**Need.** A small adsorbate is to be driven off a metal surface by the current of a scanning tunnelling microscope. Each inelastic electron lifts its vibration by one rung, and the exponent of the desorption rate, $d\ln R/d\ln I$, should reveal how many rungs there are. The cryostat holds 60 K. Choose a range of currents, spanning a factor of four, in which the exponent rounds to the true number.

Many would go as low in current as their patience allows, expecting the exponent to come ever closer to the true number, since power laws of this kind are derived for weak driving. On a surface at 60 K, it moves away from that number once the current drops below about 50 nA.

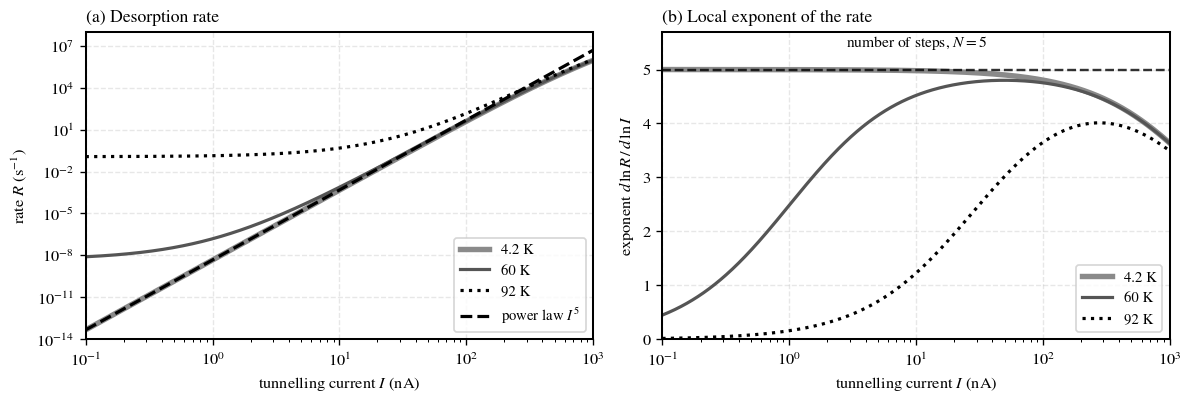

The curves come from a rate-equation model of a harmonic well with five equal steps to escape, driven at fixed bias. In panel (b), follow the thin dark-grey 60 K curve leftwards from its summit. At 4 nA the exponent has fallen to about four. By panel (a), an experimenter there would wait most of a day for a typical desorption, only to count one rung too few. Heat from the metal also lifts the vibration, and this supply does not shrink with the current. The weaker the current, the less the rate responds to it.

**Upper limit.** The thick grey 4.2 K curve has practically no thermal supply, yet it too bends down at high current. Electrons also de-excite the vibration, and as the current grows they add noticeably to the damping by the metal. Near 50 nA this curve lies about 0.1 below the dashed line, while the 60 K curve lies about 0.2 below. Heat and electrons therefore take roughly equal shares of the loss there. Lower current worsens the first, higher current the second, so the best setting lies between them.

**Choice: 25 to 100 nA.** Rounding to five requires an exponent above 4.5. The 60 K curve meets this from about 10 nA to about 250 nA, which leaves a factor of 2.5 in current beyond each end of the chosen range. At both ends the exponent is still about 0.25 above the threshold.

The waiting times are practical too. Panel (a) gives about $0.05\ \mathrm{s^{-1}}$ at 25 nA and $40\ \mathrm{s^{-1}}$ at 100 nA, or mean waits of 20 s and 25 ms. The exponent across the range is then

$$\frac{\ln(40/0.05)}{\ln 4}\approx4.8.$$

**Check on temperature.** Could the cryostat run at 92 K instead? Find the summit of the dotted curve in panel (b). It is flat and sits almost exactly on an integer, but the wrong one. A steady, whole-number exponent is no proof of a correct count; repeating the measurement at a lower temperature would expose the error.

The margin holds for equal rungs climbed one at a time. In a softening (Morse) well with the same depth and first quantum, the exponent at 100 nA is 5.89 even at zero temperature, so for such a bond rounding would not count the rungs.